Spin eigenfunctions as fixed sums of determinants, and their spin-assigned form

Question

(a) Count the independent spin eigenfunctions of n open-shell electrons with total spin S, and construct them from determinants. (b) Show that a sum of products of an up-spin and a down-spin determinant gives the same averages of spin-free operators as the full wavefunction. (c) Treat the open-shell singlet and triplet, and evaluate a model of methylene, CH₂.

Premises and conventions

P1. There are N electrons with positions R = (r₁, r₂, …) and spin coordinates σ = (σ₁, σ₂, …), each σᵢ being ↑ or ↓. A wavefunction Ψ(R, σ) changes sign when the positions and spins of two electrons are exchanged together. The spin functions are α(↑) = β(↓) = 1 and α(↓) = β(↑) = 0. Formulas are in atomic units.

P2. A configuration consists of m doubly occupied orbitals φ₁, …, φₘ and n singly occupied (open-shell) orbitals ψ₁, …, ψₙ, so that N = 2·m + n. The orbitals are orthonormal, and the same spatial functions serve both spins.

P3. An operator O is called spin-free if it acts on the positions alone and is unchanged by every permutation of the electrons. The nonrelativistic Hamiltonian H, made of kinetic and Coulomb terms, is of this kind. All integrals that occur are taken to exist.

P4. The theory of angular momentum is used. A finite-dimensional space closed under the total spin operators Ŝz, Ŝ₊ and Ŝ₋ splits into orthogonal multiplets. A multiplet of spin S has Ŝ² = S(S + 1) and contains one state for each eigenvalue M = −S, …, S of Ŝz. Phases follow Condon and Shortley.

The normalised Slater determinant of N spin orbitals is written |χ₁ χ₂ …| = (N!)^(−1/2) det[χⱼ(rᵢ, σᵢ)], with electrons in rows and spin orbitals in columns. C(n, k) is the binomial coefficient, equal to zero for k < 0. A configuration state function (CSF) is a normalised eigenfunction of Ŝ² and Ŝz built from the determinants of one configuration.

Solution to (a)

Step 1. The configuration behaves as n free spins.

Give each open orbital a spin function tₖ = α or β. Each string t = (t₁, …, tₙ) defines a determinant with the fixed column order

Φₜ = |φ₁α φ₁β … φₘα φₘβ ψ₁t₁ … ψₙtₙ|.   (1)

Two different strings give different sets of orthonormal spin orbitals, so the 2ⁿ determinants are orthonormal.

Each of Ŝz, Ŝ₊ and Ŝ₋ is a sum of identical one-electron operators. Such a sum acts on a determinant by acting on one column at a time and adding the results. In a closed shell, the contributions +1/2 and −1/2 to Ŝz cancel. The raising operator annihilates φⱼα and turns φⱼβ into a second column φⱼα, which makes the determinant vanish. The lowering operator gives zero in the same way. The closed shells therefore contribute nothing.

On an open column the operators change or multiply tₖ and leave the column in its place, so no permutation sign arises. Hence the spin operators act on the Φₜ just as they act on the products t₁t₂…tₙ of n spins 1/2.

Step 2. Counting.

A string with k letters β has M = n/2 − k. The number of determinants with a given M is the number of ways to place these letters:

W(M) = C(n, n/2 − M).   (2)

Let f(n, S) be the number of multiplets of spin S. By P4, each multiplet with S′ ≥ |M| supplies one state of projection M, and the other multiplets supply none. For S ≥ 0 this gives

W(S) = f(n, S) + f(n, S + 1) + f(n, S + 2) + …,
W(S + 1) = f(n, S + 1) + f(n, S + 2) + ….

Subtracting the second line from the first leaves

f(n, S) = C(n, n/2 − S) − C(n, n/2 − S − 1),   (3)

for S = n/2, n/2 − 1, … down to 0 or 1/2. This is the number of independent CSFs for each single value of M with |M| ≤ S. With C(n, k − 1) = C(n, k) k/(n − k + 1) at k = n/2 − S, it becomes

f(n, S) = C(n, n/2 − S) (2S + 1)/(n/2 + S + 1).

Two open shells give one singlet and one triplet. Four give 2 singlets, 3 triplets and 1 quintet, which together account for the W(0) = 6 determinants with M = 0. Six give 5, 9, 5 and 1 multiplets with S = 0, 1, 2 and 3.

Step 3. The coefficients are fixed numbers.

For two spins, (ŝₖ + ŝₗ)² = 3/2 + 2 ŝₖ·ŝₗ equals 2 on the symmetric triplet and 0 on the antisymmetric singlet. Thus 2 ŝₖ·ŝₗ = Pₖₗ − 1/2, where Pₖₗ exchanges the two spins. Summing over the n(n − 1)/2 pairs,

Ŝ² = 3n/4 + Σ(k<l) (Pₖₗ − 1/2) = n(4 − n)/4 + Σ(k<l) Pₖₗ.   (4)

By Step 1 this is also the action of Ŝ² on the labels of the Φₜ. Its matrix contains neither the orbitals nor the Hamiltonian. Its eigenvectors therefore give CSFs

Ξ = Σₜ dₜ Φₜ   (5)

whose coefficients dₜ stay the same when the orbitals are varied within P2.

When f(n, S) > 1, a basis of the eigenspace has to be chosen. We couple the spins one at a time in the order of the open orbitals. Adding one spin to a multiplet S′ gives, with the Clebsch–Gordan coefficients,

|S′ + 1/2, M⟩ = A |S′, M − 1/2⟩α + B |S′, M + 1/2⟩β,
|S′ − 1/2, M⟩ = −B |S′, M − 1/2⟩α + A |S′, M + 1/2⟩β,   (6)

where A = √[(S′ + M + 1/2)/(2S′ + 1)] and B = √[(S′ − M + 1/2)/(2S′ + 1)]. The second line requires S′ ≥ 1/2. Since A² + B² = 1, each coupling is an orthogonal change of basis. The sequences of intermediate spins that end at S thus label a complete orthonormal set of f(n, S) CSFs, and each dₜ is a product of factors A and ±B, or zero.

Solution to (b)

Step 4. One spin assignment carries the whole average.

Let Ψ and Ψ′ be antisymmetric functions with the same M. They vanish unless σ contains N↑ = N/2 + M up spins and N↓ = N/2 − M down spins. The number of such σ is Z = C(N, N↑). The matrix element of a spin-free operator is

⟨Ψ|O|Ψ′⟩ = Σ(σ) ∫ Ψ*(R, σ) (OΨ′)(R, σ) dR.

Let σ⁰ be the assignment in which the first N↑ electrons are up and the others down. For each of the Z assignments there is a permutation P of the electrons with Pσ = σ⁰, and P1 gives

Ψ(R, σ) = sgn(P) Ψ(PR, σ⁰).

By P3, O commutes with P, so OΨ′ is antisymmetric and obeys the same relation. The two signs multiply to 1. The change of variables from R to PR has a Jacobian of modulus 1. Each of the Z terms therefore equals the term with σ⁰.

Define the spin-assigned function

F(R) = √Z Ψ(R, σ⁰),   (7)

and F′ likewise. Because O leaves the spins untouched, it can be applied after σ has been set to σ⁰. Hence

⟨Ψ|O|Ψ′⟩ = ∫ F*(R) O F′(R) dR.   (8)

The choice O = 1 shows that norms and overlaps are preserved as well. Exchanging two electrons of the same group leaves σ⁰ unchanged, so F is antisymmetric within the up group and within the down group.

Step 5. Each determinant factorises.

Move all α columns of Φₜ to the left of all β columns, keeping the order within each kind. This takes one transposition for each pair in which a β column stands before an α column.

Let n↑ be the number of letters α in t. The column φⱼβ stands before m − j closed-shell α columns and before all n↑ open-shell α columns. The sum over j gives m(m − 1)/2 + m n↑ pairs. Let q(t) be the number of pairs in t itself in which β precedes α. The sign of the reordering is

εₜ = (−1)^[m(m − 1)/2 + m n↑ + q(t)].   (9)

The first two terms in the exponent are common to all determinants of one configuration with a given M. The relative signs come from q(t).

Now set σ = σ⁰. The α columns vanish in the rows of the down electrons, and the β columns vanish in the rows of the up electrons. The matrix is block diagonal, so its determinant is the product of the determinants of the two blocks. Define

Dₜ↑ = (N↑!)^(−1/2) det[orbitals with spin α, at the up positions],
Dₜ↓ = (N↓!)^(−1/2) det[orbitals with spin β, at the down positions],

with an empty determinant equal to 1. Since Z/N! = 1/(N↑! N↓!), the normalisation factors match:

√Z Φₜ(R, σ⁰) = εₜ Dₜ↑ Dₜ↓.

Definition (7) is linear in Ψ. Take a sum of CSFs with the same S and M, from one or several configurations, with amplitudes λₖ. Let I run over all their determinants, and let d_kI be the coefficient of determinant I in CSF k. Then

F = Σ(I) c_I D_I↑ D_I↓,   c_I = ε_I Σ(k) λₖ d_kI.   (10)

By (8), this function gives the same spin-free averages as the full wavefunction. In each configuration, the W(M) coefficients c_I are fixed linear combinations of f(n, S) amplitudes, and varying these amplitudes preserves S.

For m = 0 and n = 4, equation (6) gives two singlets. The first has the intermediate spins 1/2, 0, 1/2, 0 and the second has 1/2, 1, 1/2, 0. Their coefficients d, and the spin-assigned coefficients c = εd, are:

| t | q | first: 2d | first: 2c | second: √12 d | second: √12 c |
|---|---|---|---|---|---|
| ααββ | 0 | 0 | 0 | 2 | 2 |
| αβαβ | 1 | 1 | −1 | −1 | 1 |
| αββα | 2 | −1 | −1 | −1 | −1 |
| βααβ | 2 | −1 | −1 | −1 | −1 |
| βαβα | 3 | 1 | −1 | −1 | 1 |
| ββαα | 4 | 0 | 0 | 2 | 2 |

Step 6. Total spin, correlation factor and Monte Carlo average.

The total spin can be read from F. Apply (4) to the spin coordinates of all N electrons and evaluate at σ⁰. The exchange of two equal spins changes nothing, and these pairs number N↑(N↑ − 1)/2 + N↓(N↓ − 1)/2 = N²/4 + M² − N/2. Adding N(4 − N)/4 gives M² + N/2. For an up electron i and a down electron j, P1 turns the exchange of spins into minus the exchange of positions. The spin-assigned function of Ŝ²Ψ is therefore

(M² + N/2) F(R) − Σ(i up, j down) F(R with rᵢ and rⱼ exchanged).   (11)

Let G(R) be symmetric under all permutations of the positions, for example a Jastrow factor exp[Σ(i<j) u(rᵢⱼ)] with the same function u for every pair. Then GΨ is antisymmetric and its spin-assigned function is GF. The factor G comes out of every term of (11), so GΨ has the same S as Ψ.

Applying (8) to GΨ, once with O = H and once with O = 1, gives the variational energy

E = ∫ |GF|² E_L dR / ∫ |GF|² dR,   E_L = H(GF)/(GF),

where the local energy E_L is defined at the points with GF ≠ 0. Variational Monte Carlo can thus obtain E by sampling positions from |GF|² while the spin of each electron stays fixed.

Solution to (c)

Step 7. Two open shells.

Take real open orbitals ψ₁ = a and ψ₂ = b. For M = 0 the strings are αβ and βα. Equation (4) reads Ŝ² = 1 + P₁₂, so the CSFs are

singlet, Ŝ² = 0:   (|… aα bβ| − |… aβ bα|)/√2,
triplet, Ŝ² = 2:   (|… aα bβ| + |… aβ bα|)/√2,

where the dots stand for the closed shells. Since q(αβ) = 0 and q(βα) = 1, equation (9) reverses the relative sign. Up to an overall sign,

F± = (D↑[φ, a] D↓[φ, b] ± D↑[φ, b] D↓[φ, a])/√2,   (12)

where the brackets list the orbitals and φ stands for φ₁, …, φₘ. The plus sign belongs to the singlet and the minus sign to the M = 0 triplet. For m = 0, with electron 1 up and electron 2 down,

F± = [a(1)b(2) ± b(1)a(2)]/√2.   (13)

Expression (11) confirms the assignment. It reduces to F(1, 2) − F(2, 1), which is 0 for F₊ and 2F₋ for F₋. The M = 1 triplet has the single string αα, and its spin-assigned function is the 2 × 2 determinant D↑[a, b]. This is the same function as F₋, so the two triplet components have the same spin-free averages.

Let H = h(1) + h(2) + 1/r₁₂, with a real one-electron operator h. Write h_a = ⟨a|h|a⟩ and h_b = ⟨b|h|b⟩, and define

(ρ|ρ′) = ∫∫ ρ(r₁) ρ′(r₂)/r₁₂ dr₁ dr₂,   J = (a²|b²),   K = (ab|ab).

Each of the two products in (13) has the diagonal element h_a + h_b + J. Their off-diagonal element is K, because its one-electron terms contain the overlap ⟨a|b⟩ = 0. Therefore

E± = h_a + h_b + J ± K.   (14)

The single product a(1)b(2) equals (F₊ + F₋)/√2. It is an equal mixture of singlet and triplet, with ⟨Ŝ²⟩ = 1 and an energy K above the triplet.

Step 8. Numerical illustration: a model of methylene.

CH₂ has eight electrons. The model puts six of them in three closed shells and distributes two over orbitals a and b. For M = 0 there are four electrons of each spin. Equation (8) then replaces a sum over 70 spin assignments by one, and each function (12) consists of two products of 4 × 4 determinants.

For the energies, we assume that the nuclei and closed shells act on the two outer electrons through a fixed operator h, so that Step 7 applies. The carbon nucleus is at the origin, the molecule lies in the yz plane, and h is taken to be even under the reflection x → −x. The assumed orbitals are Gaussian p functions, one in the plane and one normal to it:

a = η z exp(−ζr²),   b = η x exp(−ζr²),   η² = 4ζ (2ζ/π)^(3/2).

The assumed parameters are the exponent ζ = 0.3 bohr⁻² and the splitting Δ = h_b − h_a = 2 eV. All numbers below belong to this model.

Coulomb integrals. The Fourier transform of (2ζ/π)^(3/2) exp(−2ζr²) at wave vector p is g = exp[−p²/(8ζ)]. Multiplication by a coordinate corresponds to differentiation with respect to the matching component of p. Put p = 2√ζ w e, where w ≥ 0 and e = (e₁, e₂, e₃) is a unit vector with components along x, y and z. The transforms are then

a² → (1 − w²e₃²) g,   b² → (1 − w²e₁²) g,   ab → −w²e₁e₃ g,

with g² = exp(−w²). The transform of 1/r is 4π/p², so Parseval's theorem gives

(ρ|ρ′) = (4√ζ/π) ∫₀^∞ ⟨product of the two transforms⟩ dw,

where the brackets denote the average over directions. The averages needed are ⟨e₁²⟩ = ⟨e₃²⟩ = 1/3, ⟨e₁⁴⟩ = ⟨e₃⁴⟩ = 1/5 and ⟨e₁²e₃²⟩ = 1/15. The integrals of exp(−w²) times 1, w² and w⁴ are √π/2 times 1, 1/2 and 3/4. With γ = 2√(ζ/π) and U = (a²|a²) = (b²|b²),

U = γ (1 − 1/3 + 3/20) = 49γ/60 = 13.73 eV,
J = γ (1 − 1/3 + 1/20) = 43γ/60 = 12.05 eV,
K = γ/20 = 0.841 eV.

These expressions satisfy U − J = 2·K.

States. By (3), the configuration ab gives one singlet and one triplet, the functions F₊ and F₋ of (13). The configurations a² and b² have n = 0 and give one singlet each, with spin-assigned functions a(1)a(2) and b(1)b(2). These two are even under the reflection of both electrons, whereas F₊ and F₋ are odd, so H does not couple the two pairs. Nor does it couple F₊ to F₋, since they have opposite symmetry under exchange of the positions.

In the closed-shell pair, H has the diagonal elements 2h_a + U and 2h_a + 2Δ + U and the off-diagonal element K. Its eigenvalues are

2h_a + Δ + U ∓ √(Δ² + K²).

The combination

F = cos θ a(1)a(2) − sin θ b(1)b(2)

has the energy 2h_a + Δ + U − Δ cos 2θ − K sin 2θ. This reaches the lower eigenvalue at tan 2θ = K/Δ with 0 < θ < π/4, which gives cos θ = 0.980 and sin θ = 0.198. These two amplitudes depend on the Hamiltonian, whereas the coefficients ±1/√2 in (13) are fixed by spin.

By (14) the triplet energy is 2h_a + Δ + J − K. Subtracting it and using U − J = 2·K gives the energies above the triplet:

| State | Ŝ² | Formula | Energy in eV |
|---|---|---|---|
| triplet, F₋ | 2 | 0 | 0 |
| lower closed-shell singlet | 0 | 3·K − √(Δ² + K²) | 0.353 |
| open-shell singlet, F₊ | 0 | 2·K | 1.68 |
| upper closed-shell singlet | 0 | 3·K + √(Δ² + K²) | 4.69 |

The triplet is the lowest of these states when |Δ| < 2√2·K = 2.38 eV, a condition that the assumed splitting meets. In the model, the lowest singlet lies 0.353 eV above the triplet, and reversing the one relative sign in (13) turns the triplet into the open-shell singlet and raises the energy by 1.68 eV.

The energy above the triplet is plotted for each state against the splitting Δ, with ζ = 0.3 bohr⁻² and hence K = 0.841 eV held fixed. The open-shell singlet stays at 2·K, while the two closed-shell singlets start from 2·K and 4·K at Δ = 0 and move apart as Δ grows. The lower one crosses the triplet at Δ = 2.38 eV, a little beyond the assumed 2 eV, and is the lowest state for larger splittings.

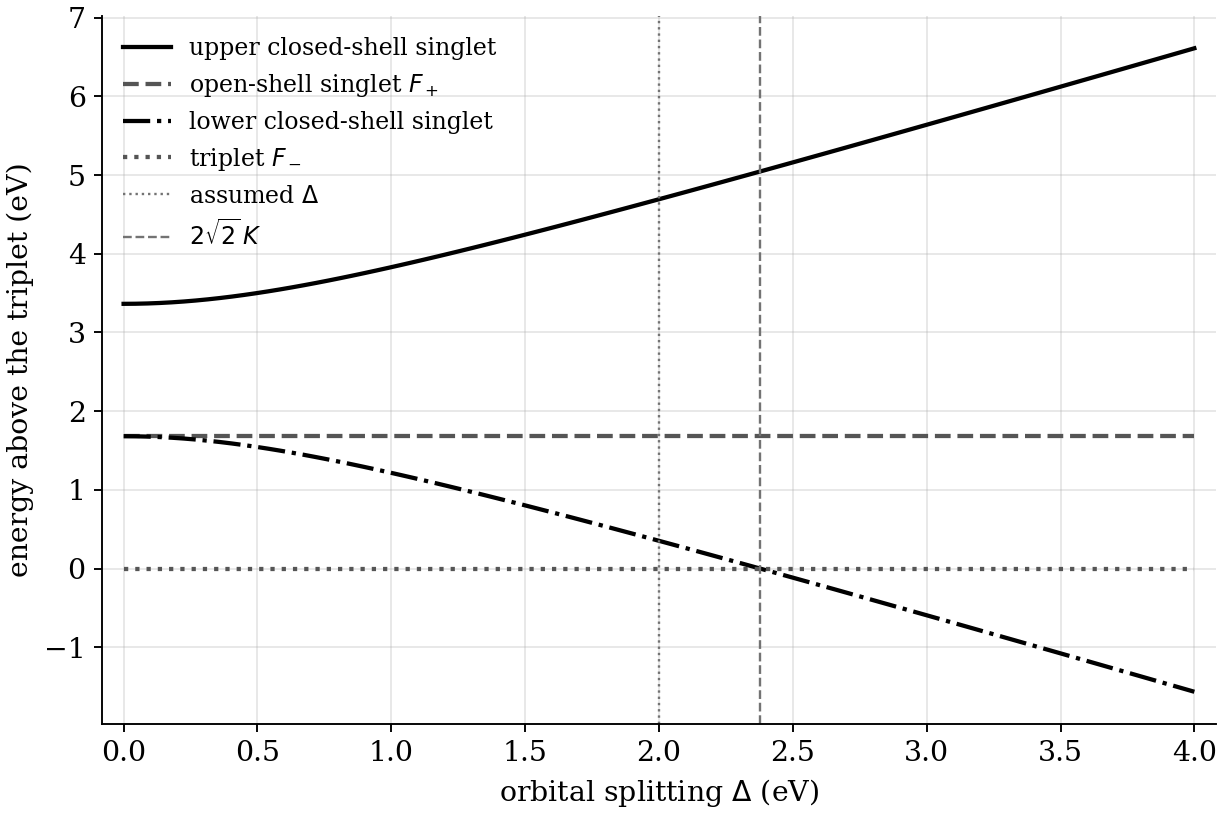

